## Chloride pressure ceiling for zirconium free of solid ZrCl₂

### Problem

Zirconium metal is held at 900 K under a gas that contains ZrCl₄. The metal can react with the gas to form a solid subchloride:

$$
\mathrm{ZrCl_4(g)+Zr(s)=2\,ZrCl_2(s)}\qquad(1)
$$

When hydrogen is present, two further reactions connect the same phases:

$$
\mathrm{ZrCl_4(g)+2\,H_2(g)=Zr(s)+4\,HCl(g)}\qquad(2)
$$

$$
\mathrm{ZrCl_2(s)+H_2(g)=Zr(s)+2\,HCl(g)}\qquad(3)
$$

The system is a model. Its solids are pure Zr and pure ZrCl₂, each with unit activity, and its gas species are ZrCl₄, H₂ and HCl, which behave ideally. The standard pressure is $p^\circ$ = 1 bar = 100000 Pa. The energies in the table are assumed parameters, so the numerical results belong to the model. Reaction energies are per mole of reaction as written.

| Quantity | Value | Status |
|---|---:|---|
| Standard enthalpy of reaction (1), $\Delta H_1^\circ$ | −200 kJ/mol | assumed, independent of temperature |
| Standard entropy of reaction (1), $\Delta S_1^\circ$ | −180 J/(mol K) | assumed, independent of temperature |
| Standard Gibbs energy of reaction (2) at 900 K, $\Delta G_2^\circ$ | 360 kJ/mol | assumed |
| ZrCl₄ pressure in gas A | 200 Pa | given |
| ZrCl₄ pressure in gas B | 2000 Pa | given |

"Free of ZrCl₂" is meant thermodynamically: no reaction that turns the metal into ZrCl₂ lowers the Gibbs energy, and any ZrCl₂ present can lower it by turning into metal.

**(a)** Derive the ZrCl₄ pressure below which reaction (1) leaves the metal free of ZrCl₂, and evaluate it at 900 K.

**(b)** Decide the direction of reaction (1) in gases A and B. Then let gas B, without hydrogen, be sealed over excess Zr in a fixed gas volume of 1000 cm³. Find the amount of ZrCl₂ at equilibrium.

**(c)** Let the gas contain hydrogen and be in equilibrium with the metal through reaction (2). Show that the ceiling on ZrCl₄ does not depend on the hydrogen pressure. Find the HCl pressure at the ceiling for hydrogen pressures of 1000 Pa and 100000 Pa.

**(d)** A gas holds 200 Pa ZrCl₄, 100000 Pa H₂ and 1 Pa HCl. Decide whether the metal is free of ZrCl₂ in it.

**(e)** Find the temperature at which the ceiling equals the ZrCl₄ pressure of gas B.

### Solution

#### (a) The ceiling

Consider first a general metal M with a gaseous halide MXₙ and a solid subhalide MXₖ, where $0<k<n$. The balanced reaction per mole of gaseous halide is

$$
\mathrm{MX}_n(\mathrm g)+\left(\frac nk-1\right)\mathrm{M(s)}=\frac nk\,\mathrm{MX}_k(\mathrm s).
$$

Both sides hold $n/k$ atoms of M and $n$ atoms of X. The Gibbs energy of reaction at a halide pressure $p$ is $\Delta G=\Delta G^\circ+RT\ln Q$. The solids have unit activity and the gas stands on the left with coefficient 1, so $Q=p^\circ/p$ and

$$
\Delta G=\Delta G^\circ-RT\ln\frac{p}{p^\circ}.
$$

The metal is free of MXₖ when the forward reaction would raise the Gibbs energy, that is, when $\Delta G>0$. This gives

$$
p<p^*,\qquad p^*=p^\circ\exp\!\left(\frac{\Delta G^\circ}{RT}\right).
$$

At $p=p^*$ the metal and the subhalide coexist. At $p>p^*$ the forward reaction lowers the Gibbs energy. The exponent contains neither $n$ nor $k$ separately, because the reaction is written for one mole of MXₙ.

For zirconium, $n=4$ and $k=2$ reproduce reaction (1). Its standard Gibbs energy is

$$
\Delta G_1^\circ=\Delta H_1^\circ-T\,\Delta S_1^\circ .
$$

With the data,

- $\Delta H_1^\circ$ = −200 kJ/mol
- $T\,\Delta S_1^\circ$ = (900 K)(−180 J/(mol K)) = −162 kJ/mol
- $\Delta G_1^\circ$ = −38 kJ/mol
- $RT$ = 7.48 kJ/mol
- $\Delta G_1^\circ/RT$ = −5.08

The ceiling is therefore

$p^*$ = (100000 Pa) exp(−5.08) = **623 Pa**.

The exponential passes any change of the assumed energy on to the ceiling. If $\Delta G_1^\circ$ is raised by 5 kJ/mol, $p^*$ is multiplied by 1.95.

#### (b) Two gases, and a sealed vessel

The Gibbs energy of reaction (1) at the actual pressure is $\Delta G_1=\Delta G_1^\circ-RT\ln(p/p^\circ)$.

| Gas | $p(\mathrm{ZrCl_4})$ / Pa | $\Delta G_1$ / (kJ/mol) | Direction of reaction (1) |
|---|---:|---:|---|
| A | 200 | 8.50 | backward: ZrCl₂ turns into Zr and ZrCl₄ |
| B | 2000 | −8.73 | forward: Zr turns into ZrCl₂ |

Gas A lies below the ceiling and gas B above it. If the pressure of gas B is maintained, $\Delta G_1$ stays negative, and equilibrium is reached only when the metal is used up.

In the sealed vessel the pressure can fall. Let $n_0$ be the initial amount of ZrCl₄ and $r$ the fraction of it that remains in the gas. At fixed temperature and volume the Helmholtz energy $A$ is a minimum. With the solids' volume change left out, as the fixed gas volume implies,

$$
\frac{A}{n_0RT}=r\left[\ln\!\left(\frac{p_B}{p^\circ}\,r\right)-1\right]+(1-r)\frac{\Delta G_1^\circ}{RT}+\text{const}.
$$

The first term comes from the ideal gas, for which $A=n\mu-nRT$. The second is the standard energy of the reaction that has taken place. Differentiation gives

$$
\frac{1}{n_0RT}\frac{dA}{dr}=\ln\!\left(\frac{p_B}{p^\circ}\,r\right)-\frac{\Delta G_1^\circ}{RT}=0,
$$

hence $r\,p_B=p^*$. The second derivative is $1/r>0$, so this is the minimum. The gas pressure falls from 2000 Pa to the ceiling, and the remaining fraction is $r$ = 0.312.

Each mole of ZrCl₄ consumed yields two moles of ZrCl₂. With the ideal gas law,

$$
n(\mathrm{ZrCl_2})=\frac{2\,(p_B-p^*)\,V}{RT}.
$$

The pressure difference is 1380 Pa and the volume is 0.00100 m³. Since 1 Pa m³ = 1 J, the quotient has the unit J/(J/mol) = mol, and

$n(\mathrm{ZrCl_2})$ = **3.68 × 10⁻⁴ mol**.

The metal consumed is half this amount, 1.84 × 10⁻⁴ mol.

#### (c) Hydrogen at gas–metal equilibrium

Write the pressures relative to $p^\circ$ as $x$ for ZrCl₄, $h$ for H₂ and $y$ for HCl. The equilibrium constants are $K_i=\exp(-\Delta G_i^\circ/RT)$.

Subtracting reaction (1) from reaction (2) gives

$$
\mathrm{2\,ZrCl_2(s)+2\,H_2(g)=2\,Zr(s)+4\,HCl(g)},
$$

which is twice reaction (3). Therefore

$$
\Delta G_3^\circ=\tfrac12\left(\Delta G_2^\circ-\Delta G_1^\circ\right),\qquad K_3=\sqrt{K_2/K_1}.
$$

The value is $\Delta G_3^\circ$ = 199 kJ/mol.

Hydrogen reduces ZrCl₂ to metal when reaction (3) runs forward, that is, when

$$
\frac{y^2}{h}<K_3 .
$$

Equilibrium between gas and metal requires, from reaction (2),

$$
\frac{y^4}{x\,h^2}=K_2\quad\Longrightarrow\quad \frac{y^2}{h}=\sqrt{K_2\,x}.
$$

Inserting this in the inequality gives $\sqrt{K_2x}<\sqrt{K_2/K_1}$, or

$$
x<\frac1{K_1}=\exp\!\left(\frac{\Delta G_1^\circ}{RT}\right).
$$

The hydrogen pressure has cancelled, and so has $K_2$. The condition from the hydrogen reaction is the ceiling of part (a).

The HCl pressure at the ceiling does depend on hydrogen. Setting $y^2/h=K_3$ yields

$$
p^*(\mathrm{HCl})=\sqrt{K_3\,p^\circ\,p(\mathrm{H_2})}.
$$

The last column of the table is computed back from the first two through $x=y^4/(K_2h^2)$.

| $p(\mathrm{H_2})$ / Pa | $p^*(\mathrm{HCl})$ / Pa | $p^*(\mathrm{ZrCl_4})$ / Pa |
|---:|---:|---:|
| 1000 | 0.0168 | 623 |
| 100000 | 0.168 | 623 |

Between the rows the hydrogen pressure rises by a factor of 100 and the HCl pressure by its square root, 10. The ZrCl₄ ceiling stays the same.

#### (d) A gas out of equilibrium with the metal

The ZrCl₄ pressure of 200 Pa lies below the ceiling, so reaction (1) does not form ZrCl₂. The HCl pressure must be tested separately, because equilibrium of reaction (2) has not been imposed. The actual reaction energies are

$$
\Delta G_2=\Delta G_2^\circ+RT\ln\frac{y^4}{x\,h^2},\qquad
\Delta G_3=\Delta G_3^\circ+RT\ln\frac{y^2}{h}.
$$

For the stated gas,

- $\Delta G_1$ = 8.50 kJ/mol
- $\Delta G_2$ = 61.9 kJ/mol
- $\Delta G_3$ = 26.7 kJ/mol

These values satisfy $\Delta G_3=\tfrac12(\Delta G_2-\Delta G_1)$, which follows from the same combination of reactions as in part (c).

Since $\Delta G_2$ is not zero, the gas is not in equilibrium with the metal. Since $\Delta G_3$ is positive, the reverse of reaction (3),

$$
\mathrm{Zr(s)+2\,HCl(g)=ZrCl_2(s)+H_2(g)},
$$

lowers the Gibbs energy. **The metal is not free of ZrCl₂ in this gas**, although ZrCl₄ is below its ceiling.

Away from gas–metal equilibrium two conditions are thus needed: $x<1/K_1$ and $y^2/h<K_3$. At gas–metal equilibrium $\Delta G_2=0$, so $\Delta G_3=-\tfrac12\Delta G_1$, and the two conditions become one.

#### (e) Temperature that admits gas B

The logarithm of the ceiling is

$$
\ln\frac{p^*}{p^\circ}=\frac{\Delta H_1^\circ}{RT}-\frac{\Delta S_1^\circ}{R},
\qquad
\frac{d\ln p^*}{dT}=-\frac{\Delta H_1^\circ}{RT^2}.
$$

Because $\Delta H_1^\circ$ is negative, the ceiling rises with temperature. Setting $p^*=p_B$ and solving for $T$ gives

$$
T_B=\frac{\Delta H_1^\circ}{\Delta S_1^\circ+R\ln(p_B/p^\circ)}.
$$

The denominator is −213 J/(mol K). Dividing −200 kJ/mol by it leaves the unit K:

$T_B$ = **941 K**.

Above this temperature, reaction (1) leaves the metal free of ZrCl₂ at 2000 Pa ZrCl₄. With hydrogen present, the same conclusion holds for the metal as a whole if the gas is also in equilibrium with it through reaction (2).

The plot below shows the ceiling $p^*$ of reaction (1) against temperature, with $\Delta H_1^\circ$ = −200 kJ/mol and $\Delta S_1^\circ$ = −180 J/(mol K) held fixed, and the ZrCl₄ pressures of gases A and B as horizontal lines. The ceiling rises with temperature and meets the line of gas B at $T_B$. At 900 K it lies between the two lines, above gas A and below gas B.

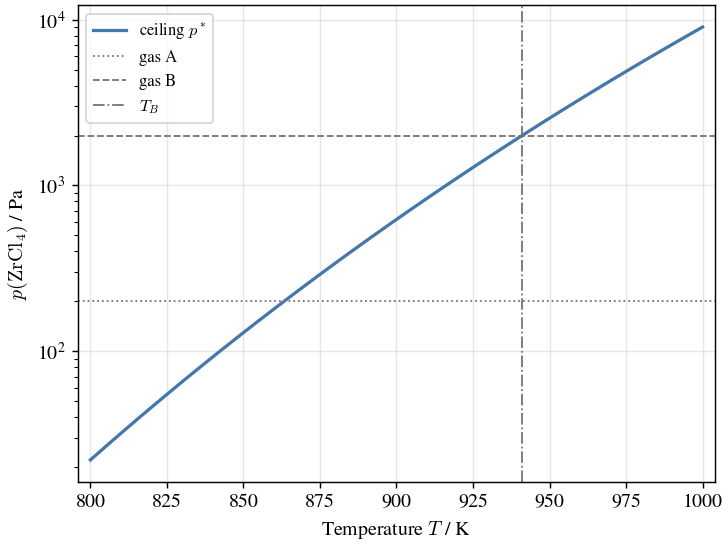

